\section*{The closed adiabatic connection of the symmetric two-site model}

\subsection*{Model and conventions}

Two electrons occupy two equivalent sites $i=1,2$, each carrying one orbital, and the two orbitals are orthonormal. With $\hat n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$, the kinetic and interaction operators of this half-filled Hubbard dimer are
\begin{equation}
\hat T=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right),\qquad
\hat V_{ee}=U\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}=\frac U2\sum_i\hat n_i(\hat n_i-1),
\label{eq:ops}
\end{equation}
with hopping $t>0$ and on-site repulsion $U>0$. The physical Hamiltonian is $\hat T+\hat V_{ee}$, both site energies being set to zero. We work with the ground state, and ``density'' means the pair of site occupations $n_i=\langle\hat n_i\rangle$.

The adiabatic connection is the family of Hamiltonians
\begin{equation}
\hat H_\lambda=\hat T+\lambda\hat V_{ee}+\sum_i v_{i,\lambda}\hat n_i,\qquad \lambda\ge0,
\label{eq:family}
\end{equation}
in which the potentials $v_{i,\lambda}$ are chosen so that the ground state $\Psi_\lambda$, of energy $E_\lambda$, has the physical density at every $\lambda$. The member $\lambda=0$ is the Kohn--Sham system and $\lambda=1$ is the physical one. Expectation values in $\Psi_\lambda$ are written $\langle\cdots\rangle_\lambda$, and we abbreviate
\begin{equation}
x=\frac{U}{4t},\qquad s_\lambda=\sqrt{1+\lambda^2x^2},\qquad s=s_1=\sqrt{1+x^2}.
\label{eq:abbr}
\end{equation}

\subsection*{Problem 1. The ground state along the path}

Show that $v_{1,\lambda}=v_{2,\lambda}=0$ keeps the density fixed, and find $E_\lambda$.

\paragraph{Solution.}
Set both potentials to zero. Two electrons in four spin orbitals have six states, a triplet and three singlets. In a triplet state with parallel spins each site holds one electron and the Pauli principle blocks hopping, so the energy is zero. Since $\hat H_\lambda$ commutes with the total spin, the third triplet state has zero energy too. The singlets are one covalent and two ionic states,
\begin{equation}
|C\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}}{\sqrt2}|0\rangle,\qquad
|I_\pm\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}}{\sqrt2}|0\rangle.
\end{equation}
Applying \eqref{eq:ops} gives $\hat T|C\rangle=-2t|I_+\rangle$, $\hat T|I_+\rangle=-2t|C\rangle$ and $\hat T|I_-\rangle=0$. The interaction is $0$ in the covalent state and $U$ in both ionic states. Thus $|I_-\rangle$ is an eigenstate of energy $\lambda U$, and in the basis $(|C\rangle,|I_+\rangle)$ the remaining block is
\begin{equation}
H_\lambda=\begin{pmatrix}0&-2t\\-2t&\lambda U\end{pmatrix}.
\label{eq:block}
\end{equation}
Its eigenvalues solve $E(E-\lambda U)=4t^2$, and the lower one is
\begin{equation}
E_\lambda=\frac{\lambda U}{2}-\sqrt{4t^2+\frac{\lambda^2U^2}{4}}=2t\,(\lambda x-s_\lambda).
\label{eq:E}
\end{equation}
This is negative, whereas the other five energies are zero or positive, so it belongs to a nondegenerate ground state. Both $|C\rangle$ and $|I_+\rangle$ are unchanged when the sites are interchanged, hence $n_1=n_2=1$ at every $\lambda$. Zero potentials therefore meet the density constraint, and \eqref{eq:E} is the energy along the adiabatic connection.

\subsection*{Problem 2. The integrand}

Define the Hartree energy, the exchange energy and the two integrands by
\begin{equation}
\begin{aligned}
E_H&=\frac U2\sum_i n_i^2, & E_x&=\langle\hat V_{ee}\rangle_0-E_H,\\
W_{xc,\lambda}&=\langle\hat V_{ee}\rangle_\lambda-E_H, & W_{c,\lambda}&=W_{xc,\lambda}-E_x .
\end{aligned}
\label{eq:defs}
\end{equation}
Find $E_H$, $E_x$ and $W_{c,\lambda}$.

\paragraph{Solution.}
With $n_1=n_2=1$ the Hartree energy is $E_H=U$. At $\lambda=0$ the lower eigenvector of \eqref{eq:block} is $\Psi_0=(|C\rangle+|I_+\rangle)/\sqrt2$. This is the determinant with both electrons in the bonding orbital $g$, created by $(c^\dagger_{1\sigma}+c^\dagger_{2\sigma})/\sqrt2$, and its kinetic energy is $T_s=-2t$. Half of its weight is ionic, so $\langle\hat V_{ee}\rangle_0=U/2$ and $E_x=-U/2$.

Let $d_\lambda=\sum_i\langle\hat n_{i\uparrow}\hat n_{i\downarrow}\rangle_\lambda$ be the probability that both electrons are on the same site. The ground state is nondegenerate and the potentials do not depend on $\lambda$, so the Hellmann--Feynman theorem gives
\begin{equation}
\langle\hat V_{ee}\rangle_\lambda=U d_\lambda=\frac{dE_\lambda}{d\lambda}=\frac U2\left(1-\frac{\lambda x}{s_\lambda}\right).
\label{eq:HF}
\end{equation}
Subtracting the value $U/2$ at $\lambda=0$ leaves the correlation integrand,
\begin{equation}
W_{c,\lambda}=-\frac U2\,\frac{\lambda x}{s_\lambda}=-\frac{\lambda U^2}{2\sqrt{16t^2+\lambda^2U^2}}.
\label{eq:W}
\end{equation}
The Hartree energy cancels from this difference, so \eqref{eq:W} is independent of how $U/2$ is divided between Hartree and exchange terms.

\subsection*{Problem 3. The hole behind the integrand}

Define the pair density $P_{ij}$ and the exchange-correlation hole $h_{ij}$ on site $j$, given an electron on site $i$, by
\begin{equation}
P_{ij}(\lambda)=\langle\hat n_i\hat n_j\rangle_\lambda-\delta_{ij}n_i=n_i\left[n_j+h_{ij}(\lambda)\right].
\end{equation}
Find the hole, check its sum rule, and express $W_{c,\lambda}$ through it.

\paragraph{Solution.}
On one site, $P_{11}=2\langle\hat n_{1\uparrow}\hat n_{1\downarrow}\rangle_\lambda$, which equals $d_\lambda$ by symmetry. The product $\hat n_1\hat n_2$ is $1$ in the covalent state and $0$ in the ionic ones, so $P_{12}=1-d_\lambda$. Therefore
\begin{equation}
h_{11}=d_\lambda-1,\qquad h_{12}=-d_\lambda,\qquad h_{11}+h_{12}=-1 .
\label{eq:hole}
\end{equation}
The hole holds one missing electron at every coupling. At $\lambda=0$ it is the exchange hole, $h_{11}=h_{12}=-1/2$, spread evenly over the two sites. The remainder is the correlation hole,
\begin{equation}
h^c_{11}(\lambda)=-h^c_{12}(\lambda)=-\frac{\lambda x}{2s_\lambda},
\label{eq:hc}
\end{equation}
which sums to zero and moves the hole onto the site of the reference electron. The interaction \eqref{eq:ops} acts on site, so
\begin{equation}
W_{xc,\lambda}=\frac U2\sum_i n_i\,h_{ii}(\lambda)=U h_{11}(\lambda),\qquad W_{c,\lambda}=U h^c_{11}(\lambda).
\end{equation}
In this model, choosing an integrand is the same as choosing the on-site depth of the correlation hole as a function of $\lambda$.

\subsection*{Problem 4. The correlation energy}

The correlation energy is defined by $E_1=T_s+E_H+E_x+E_c$. Show that it is the integral of $W_{c,\lambda}$ from $0$ to $1$, and evaluate it.

\paragraph{Solution.}
Integrating \eqref{eq:HF} and using \eqref{eq:defs} gives
\begin{equation}
E_1-E_0=\int_0^1\langle\hat V_{ee}\rangle_\lambda\,d\lambda=E_H+E_x+\int_0^1W_{c,\lambda}\,d\lambda .
\end{equation}
Since $E_0=T_s$, the last integral is $E_c$. From $ds_\lambda/d\lambda=\lambda x^2/s_\lambda$ and $U/2=2tx$ it follows that $W_{c,\lambda}=-2t\,ds_\lambda/d\lambda$. Hence
\begin{equation}
E_c=-2t\,(s-1)=2t-\sqrt{4t^2+\frac{U^2}{4}} .
\label{eq:Ec}
\end{equation}
The same value results when the energy of the Kohn--Sham determinant, $\langle\hat T+\hat V_{ee}\rangle_0=-2t+U/2$, is subtracted from \eqref{eq:E} at $\lambda=1$. In terms of the hole, $E_c=U\bar h^c_{11}$, where $\bar h^c_{11}=-(s-1)/(2x)$ is the average of \eqref{eq:hc} over $0\le\lambda\le1$.

\subsection*{Problem 5. The kinetic part}

Find $T_c=\langle\hat T\rangle_1-T_s$ directly, show that $T_c=E_c-W_{c,1}$, and relate $T_c$ to the occupation of the antibonding orbital $u$, created by $(c^\dagger_{1\sigma}-c^\dagger_{2\sigma})/\sqrt2$.

\paragraph{Solution.}
The operator $\hat T$ is proportional to $t$, so the Hellmann--Feynman theorem at fixed $U$ and $\lambda$ gives
\begin{equation}
\langle\hat T\rangle_\lambda=t\,\frac{\partial E_\lambda}{\partial t}=-\frac{2t}{s_\lambda},\qquad
T_c=2t\left(1-\frac1s\right).
\label{eq:Tc}
\end{equation}
At full coupling, \eqref{eq:W} reads $W_{c,1}=-2tx^2/s=-2t(s^2-1)/s$. Combining this with \eqref{eq:Ec},
\begin{equation}
E_c-W_{c,1}=2t\left(1-s+s-\frac1s\right)=T_c .
\label{eq:split}
\end{equation}
Thus $T_c$ is the area between the curve $W_{c,\lambda}$ and the horizontal line through its end point $W_{c,1}$. It is positive, and $T_c/|E_c|=1/s$.

In the orbitals $g$ and $u$ the kinetic operator is $\hat T=-t(\hat n_g-\hat n_u)$. With $n_g+n_u=2$, equation \eqref{eq:Tc} yields
\begin{equation}
n_u(\lambda)=1-\frac1{s_\lambda},\qquad T_c=2t\,n_u(1).
\label{eq:nu}
\end{equation}
The kinetic cost of deepening the hole is the cost of promoting $n_u$ electrons across the Kohn--Sham gap $2t$.

\subsection*{Problem 6. The two ends of the curve}

Find the initial slope, the curvature and the strong-coupling limit of $W_{c,\lambda}$. For which $U/t$ does the power series of $E_c$ in $U$ converge?

\paragraph{Solution.}
Differentiating \eqref{eq:W} twice gives
\begin{equation}
\frac{dW_{c,\lambda}}{d\lambda}=-\frac{Ux}{2s_\lambda^3},\qquad
\frac{d^2W_{c,\lambda}}{d\lambda^2}=\frac{3Ux^3\lambda}{2s_\lambda^5}.
\end{equation}
For $\lambda>0$ the curve is decreasing and convex. Since $s_0=1$, and $\lambda x/s_\lambda\to1$ as $\lambda\to\infty$, its ends are described by
\begin{equation}
W'_0=\left.\frac{dW_{c,\lambda}}{d\lambda}\right|_{\lambda=0}=-\frac{U^2}{8t},\qquad
W_\infty=\lim_{\lambda\to\infty}W_{c,\lambda}=-\frac U2 .
\label{eq:ends}
\end{equation}
In the strong-coupling limit $d_\lambda\to0$. By \eqref{eq:hole} the whole hole then sits on the site of the reference electron, and $W_{xc,\lambda}\to-U$ cancels the Hartree energy.

The binomial expansion of \eqref{eq:Ec} is
\begin{equation}
E_c=-tx^2+\frac t4x^4-\cdots,\qquad E_c^{(2)}=-tx^2=-\frac{U^2}{16t}=\frac{W'_0}{2}.
\label{eq:second}
\end{equation}
The branch points of $\sqrt{1+x^2}$ at $x=\pm i$ fix the radius of convergence: the series converges for $U<4t$ and diverges for $U>4t$. As $t\to0$ at fixed $U$, the second-order energy $E_c^{(2)}$ falls without bound, while the closed forms give $E_c\to-U/2$ and $T_c\to0$.

\subsection*{Problem 7. Designing an interpolation}

(a) Find the weight $a$ for which the two-point rule $E_{xc}=aE_x+(1-a)W_{xc,1}$ reproduces $E_{xc}=E_x+E_c$. (b) Compare three model integrands built from the end data \eqref{eq:ends}: the tangent at $\lambda=0$, a rational function and a square-root form,
\begin{equation}
W^{\mathrm L}_\lambda=W'_0\lambda,\qquad
W^{\mathrm R}_\lambda=\frac{W'_0\lambda}{1+q\lambda},\qquad
W^{\mathrm S}_\lambda=\frac{W'_0\lambda}{\sqrt{1+q^2\lambda^2}},\qquad q=\frac{W'_0}{W_\infty}.
\end{equation}

\paragraph{Solution.}
(a) Since $W_{xc,1}=E_x+W_{c,1}$, the rule is equivalent to $E_c=(1-a)W_{c,1}$. Problems 4 and 5 give $E_c/W_{c,1}=s(s-1)/(s^2-1)=s/(s+1)$, so
\begin{equation}
a=\frac{1}{1+s}=\frac{1}{1+\sqrt{1+U^2/(16t^2)}} .
\label{eq:a}
\end{equation}
The weight tends to $1/2$, the trapezoidal rule, as $U/t\to0$, and decreases strictly towards $0$ as $U/t$ grows. A fixed weight of exchange therefore reproduces $E_c$ at no more than one value of $U/t$.

(b) All three forms have the slope $W'_0$ at the origin, and the last two also have the limit $W_\infty$. Equation \eqref{eq:ends} gives $q=x$, so $W^{\mathrm S}_\lambda$ coincides with \eqref{eq:W}: within the square-root form, the two end data determine the whole curve. The tangent integrates to $E_c^{(2)}$, and the rational form to an energy $E_c^{\mathrm R}$, with
\begin{equation}
\frac{E_c^{(2)}}{E_c}=\frac{x^2}{2(s-1)}=\frac{1+s}{2},\qquad
E_c^{\mathrm R}=-\frac U2\left[1-\frac{\ln(1+x)}{x}\right].
\label{eq:models}
\end{equation}
For $\lambda>0$ we have $1<s_\lambda<1+\lambda x$, so $W^{\mathrm L}_\lambda<W_{c,\lambda}<W^{\mathrm R}_\lambda$. Integration gives
\begin{equation}
E_c^{(2)}<E_c<E_c^{\mathrm R}
\label{eq:order}
\end{equation}
for all $t,U>0$. The second inequality shows that matching both ends leaves an error that depends on the shape chosen between them.

\subsection*{Problem 8. Minimal-basis H$_2$}

Describe H$_2$ at a fixed bond length by one $s$ function per atom, combined into real orthonormal even and odd orbitals $g$ and $u$, and omit the constant nuclear repulsion. Let $\epsilon_g$ and $\epsilon_u$ be the diagonal elements of the one-electron operator (kinetic energy plus nuclear attraction), $J_{gg}$ and $J_{uu}$ the Coulomb integrals of two electrons in the same orbital, and $K$ the exchange integral between $g$ and $u$. Map the lowest even singlet onto the dimer, assuming that
\begin{equation}
\Delta=\epsilon_u-\epsilon_g+\tfrac12\left(J_{uu}-J_{gg}\right)>0 .
\end{equation}

\paragraph{Solution.}
For the dimer, the determinants with a doubly occupied orbital are $|g^2\rangle=(|I_+\rangle+|C\rangle)/\sqrt2$ and $|u^2\rangle=(|I_+\rangle-|C\rangle)/\sqrt2$. In this basis \eqref{eq:block} becomes
\begin{equation}
H_\lambda=\frac{\lambda U}{2}\,\mathbf 1+\begin{pmatrix}-2t&\lambda U/2\\ \lambda U/2&2t\end{pmatrix}.
\label{eq:mo}
\end{equation}
The even singlets of the molecule are spanned by the corresponding two determinants. By the Slater--Condon rules their energies are $2\epsilon_g+J_{gg}$ and $2\epsilon_u+J_{uu}$, which differ by $2\Delta$, and their coupling is $K$.

Scale the interaction by $\lambda$ and add the one-electron term $\tfrac12(1-\lambda)(J_{uu}-J_{gg})\hat n_u$. This term vanishes at $\lambda=1$ and holds the difference of the diagonal elements at $2\Delta$ along the path:
\begin{equation}
H^{\mathrm{mol}}_\lambda=\left(2\epsilon_g+\Delta+\lambda J_{gg}\right)\mathbf 1+\begin{pmatrix}-\Delta&\lambda K\\ \lambda K&\Delta\end{pmatrix}.
\label{eq:mol}
\end{equation}
The multiples of the unit matrix in \eqref{eq:mo} and \eqref{eq:mol} are linear in $\lambda$. They drop out of the correlation integrand, taken for the molecule as $dE_\lambda/d\lambda$ minus its value at $\lambda=0$. The two problems then coincide under
\begin{equation}
U\to2K,\qquad 2t\to\Delta ,
\end{equation}
and \eqref{eq:W} and \eqref{eq:Ec} turn into
\begin{equation}
W_{c,\lambda}=-\frac{\lambda K^2}{\sqrt{\Delta^2+\lambda^2K^2}},\qquad
E_c=\Delta-\sqrt{\Delta^2+K^2},
\end{equation}
with initial slope $-K^2/\Delta$ and limit $-K$. Here $E_c$ is measured from the energy of $|g^2\rangle$. If $J_{uu}=J_{gg}$, the added term is zero and scaling the interaction suffices.

This path fixes the occupations of the localised orbitals $(g\pm u)/\sqrt2$, each equal to $(n_g+n_u)/2=1$. The real-space density $(2-n_u)\,g(\mathbf r)^2+n_u\,u(\mathbf r)^2$ changes with $\lambda$ through \eqref{eq:nu}, so the map is one between connections at fixed site occupations.

\subsection*{Problem 9. A model of the V--V dimer of monoclinic VO$_2$}

Model the V--V dimer as an isolated pair of equivalent sites, with one $d$ orbital on each vanadium atom, two electrons in all, and the operators \eqref{eq:ops}. Take an assumed repulsion $U=4$ eV and an assumed hopping $t=0.7$ eV (pair A). To represent a weakened bond, take the same $U$ and an assumed $t=0.2$ eV (pair B). All results below belong to this model and its assumed parameters.

(a) Evaluate the connection and the interpolations of Problem 7. (b) Find the order of the lowest singlet and the triplet with and without correlation. (c) Find the error made when the weight $a$ of pair A is used for pair B.

\paragraph{Solution.}
(a) Equations \eqref{eq:W}, \eqref{eq:Ec}, \eqref{eq:Tc} and \eqref{eq:ends} give the energies of the connection, \eqref{eq:HF} and \eqref{eq:nu} the occupations, and \eqref{eq:second}, \eqref{eq:a} and \eqref{eq:models} the interpolations.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Pair A & Pair B\\
\hline
$x=U/(4t)$ & $1.43$ & $5$\\
$W'_0$ (eV) & $-2.86$ & $-10.00$\\
$W_\infty$ (eV) & $-2.00$ & $-2.00$\\
$W_{c,1}$ (eV) & $-1.638$ & $-1.961$\\
$E_c$ (eV) & $-1.041$ & $-1.640$\\
$T_c$ (eV) & $0.597$ & $0.322$\\
$d_1$ & $0.090$ & $0.010$\\
$n_u(1)$ & $0.427$ & $0.804$\\
$a$ & $0.364$ & $0.164$\\
$E_c^{(2)}$ (eV) & $-1.429$ & $-5.000$\\
$E_c^{\mathrm R}$ (eV) & $-0.758$ & $-1.283$\\
\hline
\end{tabular}
\end{center}

In pair A, correlation deepens the on-site hole from $-1/2$ to $h_{11}=-0.910$. This lowers the interaction energy by $1.638$ eV at a kinetic cost of $0.597$ eV, for the net gain $|E_c|=1.041$ eV required by \eqref{eq:split}. At $\lambda=1$ the integrand has reached $82$\% of its strong-coupling limit in pair A and $98$\% in pair B.

Both pairs have $U>4t$, so the power series of $E_c$ diverges for both. Its leading term is $1.37$ times $E_c$ in pair A and $3.05$ times $E_c$ in pair B. The rational form recovers $73$\% and $78$\% of $E_c$, respectively, in agreement with \eqref{eq:order}.

The exact integrand $W_{c,\lambda}$ runs between the rational form above it and the tangent below it, as the figure shows for pair A ($U=4$ eV, $t=0.7$ eV). All three leave the origin with the slope $W'_0$, but the rational form flattens too early, while the tangent falls past the limit $W_\infty$ before reaching $\lambda=1$. The area between the exact curve and zero is $|E_c|=1.041$ eV, and that between the curve and the horizontal line at $W_{c,1}$ is $T_c=0.597$ eV.

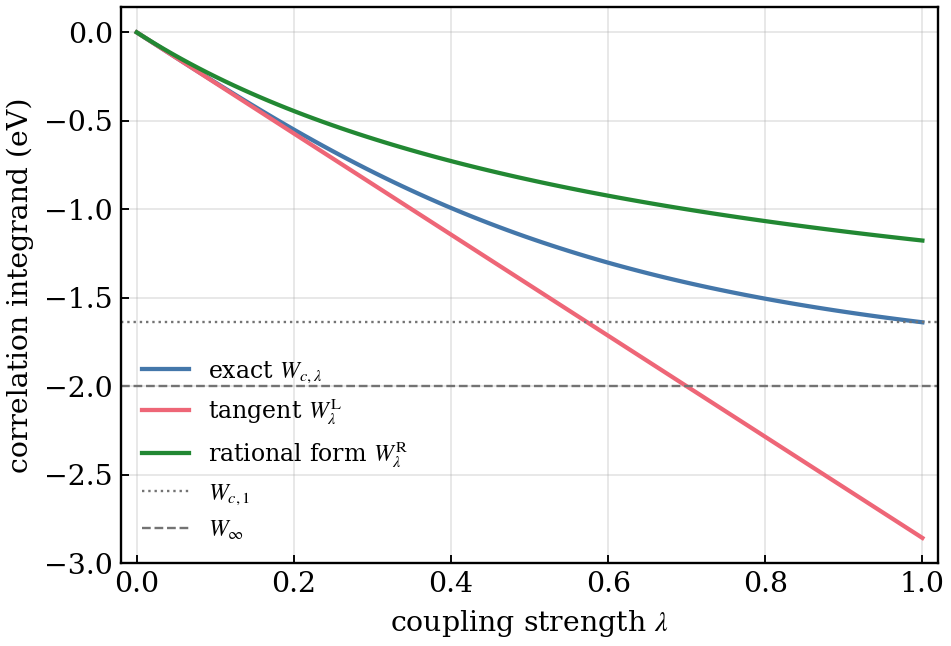

(b) The triplet has zero energy by Problem 1. Without correlation the singlet has the energy of the Kohn--Sham determinant, $-2t+U/2=2t(x-1)$, which is positive for $x>1$. It lies $0.600$ eV above the triplet in pair A and $1.600$ eV above it in pair B. Adding $E_c$ gives
\begin{equation}
E_1=-2t\,(s-x)<0 ,
\end{equation}
which puts the singlet $0.441$ eV below the triplet in pair A and $0.040$ eV below it in pair B. In both pairs the correlation energy reverses the order of the two levels.

(c) With the weight $a_A$, the two-point rule assigns to pair B the correlation energy $(1-a_A)W^B_{c,1}=-1.246$ eV. Its error is
\begin{equation}
(1-a_A)W^B_{c,1}-E^B_c=(a_A-a_B)\left|W^B_{c,1}\right|=0.393\ \text{eV}.
\end{equation}
The rule has no error for pair A, so the energy needed to weaken the model bond from A to B is overestimated by this amount. The error also exceeds the singlet--triplet gap of pair B, so the fixed weight places that singlet above the triplet. To follow the model dimer from A to B, the weight of exchange has to fall from $0.364$ to $0.164$, as prescribed by \eqref{eq:a}.